# Narrow metal-slot plasmon: a wrong index and its repair

A dielectric of relative permittivity $\varepsilon_d$ fills $|x|<w/2$ between two semi-infinite metal walls of complex permittivity $\varepsilon_m$. The media are local, isotropic, nonmagnetic and uniform along $y$ and $z$. Transverse-magnetic fields vary as $e^{i(k_0nz-\omega t)}$, where $k_0=2\pi/\lambda$ and $n$ is the effective index; $\operatorname{Im}n>0$ means loss.

The wave equation gives transverse decay constants $k_0u$ in the dielectric and $k_0v$ in the metal, both taken with positive real part:

$$u^2=n^2-\varepsilon_d,\qquad v^2=n^2-\varepsilon_m.\tag{1}$$

Continuity of $H_y$ and $E_z$ makes $(\varepsilon H_y)^{-1}\partial_xH_y$ continuous at each wall.

Take $w=20$ nm and $\lambda=1550$ nm. In place of aluminium and alumina, use a model metal and oxide with assumed permittivities $\varepsilon_m=-240+50\,i$ and $\varepsilon_d=3.0$. All numerical results belong to this model.

## The wrong attempt

**Step 1 (wrong).** Let each wall carry its own plasmon. At the right wall, write $H_y=e^{k_0u(x-w/2)}$ in the dielectric and $H_y=e^{-k_0v(x-w/2)}$ in the metal.

**Step 2.** Matching gives

$$\frac{u}{\varepsilon_d}=-\frac{v}{\varepsilon_m}.\tag{2}$$

**Step 3.** Squaring and inserting (1) gives the single-interface index, which is wrong for this slot:

$$n=\sqrt{\frac{\varepsilon_d\varepsilon_m}{\varepsilon_d+\varepsilon_m}}=1.743+0.0022\,i.$$

## The symptom

The answer contains no $w$, which would require the field to die out before reaching the opposite wall. Yet its own decay length, $1/(k_0\operatorname{Re}u)$, is 1290 nm, or 64 slot widths. The field arrives there with 98.5% of its amplitude.

## The faulty line

Step 1 keeps one exponential in the dielectric, so it cannot also meet the boundary condition at the left wall. Both exponentials are needed.

## The mended derivation

For the mode with even $H_y$, write $H_y\propto\cosh(k_0ux)$ in the slot and keep the decaying exponential in the metal. Matching at $x=w/2$, which by symmetry settles both walls, gives

$$\frac{u}{\varepsilon_d}\tanh\frac{k_0uw}{2}=-\frac{v}{\varepsilon_m}.\tag{3}$$

Equation (2) is the limit $w\to\infty$ of (3). A narrow slot is the opposite limit, $|k_0uw/2|\ll1$. Replacing the tanh by its argument gives

$$u^2=2av,\qquad a=-\frac{\varepsilon_d}{\varepsilon_mk_0w}.$$

By (1), $v^2=u^2+\varepsilon_d-\varepsilon_m$, so

$$v^2-2av-(\varepsilon_d-\varepsilon_m)=0,\qquad v=a\pm\sqrt{a^2+\varepsilon_d-\varepsilon_m}.$$

With the principal square root, the plus sign gives $\operatorname{Re}v>0$ for our parameters; the minus sign gives a field growing into the metal. Then $n^2=\varepsilon_d+2av$ becomes

$$\boxed{n^2=\varepsilon_d+2a^2+2a\sqrt{a^2+\varepsilon_d-\varepsilon_m}}\tag{4}$$

Here $a=0.148+0.0308\,i$ and $|k_0uw/2|=0.089$, consistent with the narrow-slot premise.

## The size of the error

Power falls as $e^{-2k_0z\operatorname{Im}n}$, so the attenuation in decibels per length is $(20/\ln10)\,k_0\operatorname{Im}n$.

| Method | $\operatorname{Re}n$ | $\operatorname{Im}n$ | Attenuation (dB/µm) |
|---|---|---|---|
| Single interface (wrong) | 1.743 | 0.00220 | 0.0775 |
| Closed form (4) | 2.789 | 0.0917 | 3.23 |
| Numerical root of (3) | 2.791 | 0.0921 | 3.24 |

The closed form matches the numerical root to 0.080% in phase index and 0.45% in attenuation. Against the same root, the single-interface formula puts the phase index 38% too low and underestimates the attenuation by a factor of 42. A modulator section 2 µm long would be budgeted at 0.15 dB of propagation loss, whereas (4) gives 6.5 dB.

Keeping both exponentials in the slot restores the dependence on $w$ that Step 1 lost, as the plot of attenuation against slot width shows for $\lambda=1550$ nm and the same permittivities. The single-interface result stays at 0.0775 dB/µm for every width, while the closed form (4) lies above it throughout the plotted range and rises as the walls approach. The narrower the slot, the more the wrong index underestimates the loss.

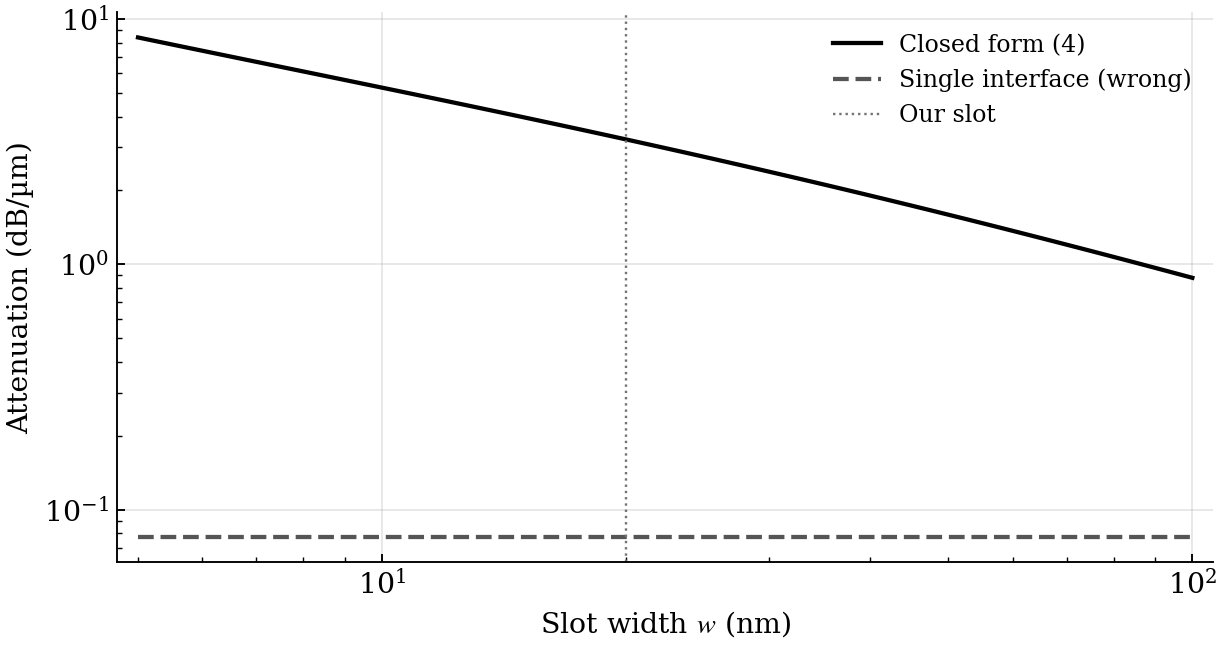

